# Temperature window of a cryogenic physisorption cycle

Dosing SiF4 onto cold SiO2 is modelled here as the build-up of two physisorbed layers. The purge must clear the second layer and keep the first, which supplies the removal step that follows. The page finds the substrate temperatures at which both demands are met, beginning with an attempt that fails.

## Model and inputs

- Both layers are full when the purge starts, at time zero. The temperature $T$ is constant and nothing readsorbs.
- Each layer $i$ desorbs independently and to first order, with residence time $\tau_i$. The first layer counts as exposed during the whole purge, and no molecules pass between layers.
- $E_1$ and $E_2$ are desorption energies **per molecule**. Both layers share the attempt time $t_0$.
- The tolerance $d$ is the largest fraction of the first layer that may be lost, and also the largest fraction of the second layer that may remain. We take $0<d<1/2$ and $t>t_0\ln(1/d)$, where $t$ is the purge time.

The given conditions are a purge of 10 s, a tolerance of 0.01 and a stage at 105 K. The assumed parameters are $E_1$ = 0.36 eV, $E_2$ = 0.26 eV and $t_0$ = 10⁻¹³ s. The temperatures below therefore belong to this model, not to measured SiF4 on SiO2.

## Wrong attempt: do not use

**Line W2 is wrong, and so are the temperature limits and the conclusion drawn from it.**

**W1.** The fraction of layer $i$ left after the purge is $e^{-t/\tau_i}$. The two demands are

$$1-e^{-t/\tau_1}\le d,\qquad e^{-t/\tau_2}\le d .$$

**W2.** The residence time follows the Arrhenius law,

$$\tau_i=t_0\,e^{E_i/(RT)} .$$

**W3.** Solving for the temperature gives

$$\frac{E_2}{R\,\ln\dfrac{t}{t_0\ln(1/d)}}\;\le\;T\;\le\;\frac{E_1}{R\,\ln\dfrac{t}{t_0\ln\frac{1}{1-d}}} .$$

**W4.** In joules, $E_1$ is 5.77 × 10⁻²⁰ J and $E_2$ is 4.17 × 10⁻²⁰ J. With $R$ = 8.314, entered as a bare number, the window runs from 1.63 × 10⁻²² K to 1.88 × 10⁻²² K.

**Wrong conclusion.** The stage at 105 K lies above the upper limit, so the purge strips the first layer as well and the cycle cannot work.

## The symptom

Put the units back into W4. Joules divided by J/(mol K) give K mol, not K. The quantity called a temperature is not one.

The exponent in W2 shows the same fault. At the stage temperature its number for the first layer is 6.61 × 10⁻²³, with the unit mol left over. If that unit is dropped, the factor $e^{-E_1/(RT)}$ differs from one by less than this number, because $0<1-e^{-x}<x$ for $x>0$. The first layer would then leave on the time scale $t_0$, as if it were hardly bound. The same holds for the second layer, whose exponent is smaller still.

One check does not reveal the slip. The ratio of the upper to the lower limit is the same in the wrong and the right calculation, because the constant in the denominators cancels. A test of whether a window exists can thus come out right while both of its edges are wrong.

## The faulty line

The faulty line is **W2**. It divides an energy per molecule by $RT$, which is an energy per mole. Two pairings are consistent:

$$\frac{E_i}{kT}=\frac{N_A E_i}{N_A kT}=\frac{E_{i,\mathrm m}}{RT},\qquad E_{i,\mathrm m}=N_A E_i,\quad R=N_A k .$$

Use $k$ with energies per molecule, or $R$ with molar energies. In molar form the assumed energies are 34.7 kJ/mol and 25.1 kJ/mol.

## Mended derivation

W1 stands. Taking logarithms turns its two demands into

$$\frac{t}{\tau_1}\le\ln\frac{1}{1-d},\qquad \frac{t}{\tau_2}\ge\ln\frac1d .$$

Now insert $\tau_i=t_0\,e^{E_i/(kT)}$:

$$e^{E_1/(kT)}\ge\frac{t}{t_0\ln\frac{1}{1-d}},\qquad
e^{E_2/(kT)}\le\frac{t}{t_0\ln(1/d)} .$$

Define the logarithms

$$L_1=\ln\frac{t}{t_0\ln\frac{1}{1-d}},\qquad L_2=\ln\frac{t}{t_0\ln(1/d)} .$$

The premise $t>t_0\ln(1/d)$ makes $L_2$ positive. Since $d<1/2$, we have $\ln\frac1{1-d}<\ln\frac1d$, and so $L_1>L_2$. Both logarithms are positive, and the inequalities can be solved for $T$ without a change of direction beyond the one caused by taking reciprocals:

$$\boxed{\;\frac{E_2}{kL_2}\;\le\;T\;\le\;\frac{E_1}{kL_1}\;}$$

A window of non-zero width exists if and only if

$$\frac{E_1}{E_2}>\frac{L_1}{L_2} .$$

The right-hand side is greater than one. A first layer that is bound more strongly than the second is therefore not enough by itself: the energy ratio must exceed the ratio of the logarithms.

### Numbers for the model

Here $L_1$ = 36.84 and $L_2$ = 30.71. The required energy ratio is 1.200, and the assumed energies supply 1.385. A window exists, and it runs from

**98.25 K to 113.41 K**,

a width of 15.16 K. The stage at 105 K lies inside it. At that temperature the purge removes a fraction 5.26 × 10⁻⁴ of the first layer and leaves a fraction 3.99 × 10⁻¹⁵ of the second. Both are below the tolerance.

### The same window in purge time

At a fixed temperature, the logarithmic demands can be read as limits on the purge time:

$$\tau_2\ln\frac1d\;\le\;t\;\le\;\tau_1\ln\frac1{1-d} .$$

At 105 K the limits are 1.39 s and 191 s. The chosen purge of 10 s lies between them, in agreement with the temperature window.

The purge time $t$ is plotted on a logarithmic scale against the temperature, with its two limits drawn for $d$ = 0.01, $E_1$ = 0.36 eV, $E_2$ = 0.26 eV and $t_0$ = 10⁻¹³ s. Both demands are met between the two curves, which fall steeply as the temperature rises. The horizontal line of the 10 s purge lies in this region from 98.25 K to 113.41 K, the edges of the temperature window.

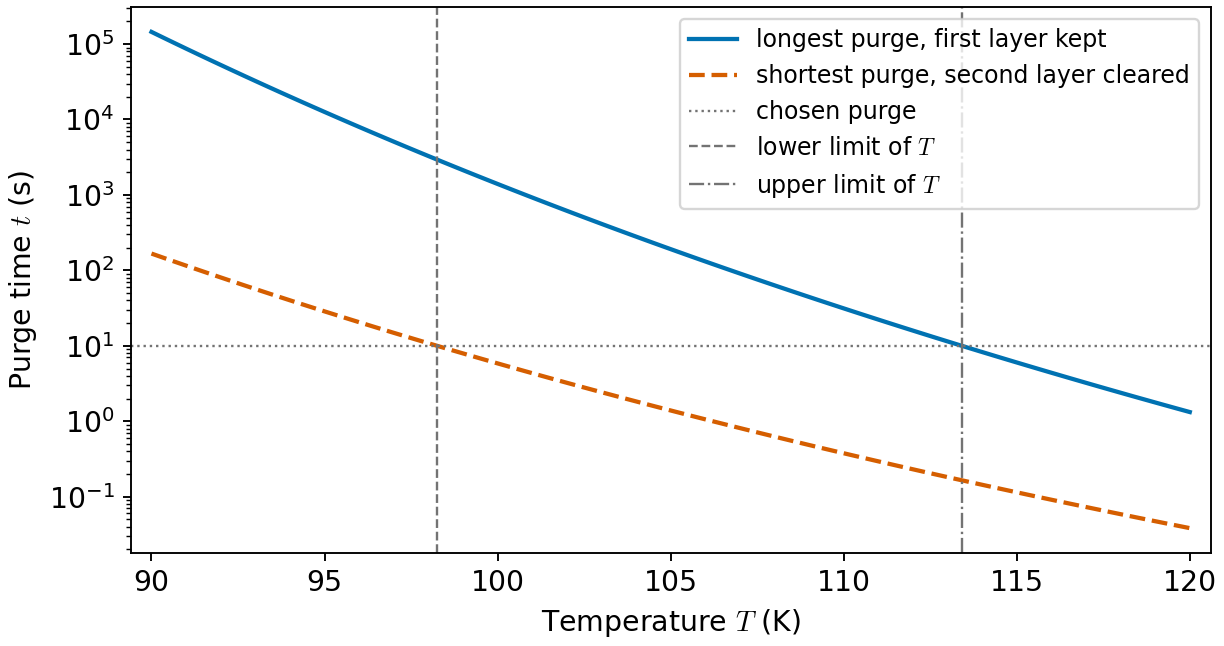

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Lower limit (K) | 1.63 × 10⁻²² | 98.25 |
| Upper limit (K) | 1.88 × 10⁻²² | 113.41 |
| First-layer desorption rate at the stage temperature (1/s) | 1.00 × 10¹³ | 5.26 × 10⁻⁵ |
| Verdict on the stage temperature | too warm | inside the window |

Both temperature limits are too small by the factor 6.022 × 10²³, the numerical value of $N_A$ in 1/mol. The error in the rate is different, because the energy stands in an exponent: the first-layer desorption rate at the stage temperature is too large by the factor 1.90 × 10¹⁷. That error reverses the verdict, and a workable purge is rejected.

## Check before you calculate

1. Write "per molecule" or "per mole" beside every energy.
2. Pair the first with $k$ and the second with $R$.
3. Carry the units through the exponent. It must be a pure number, with no mol left over.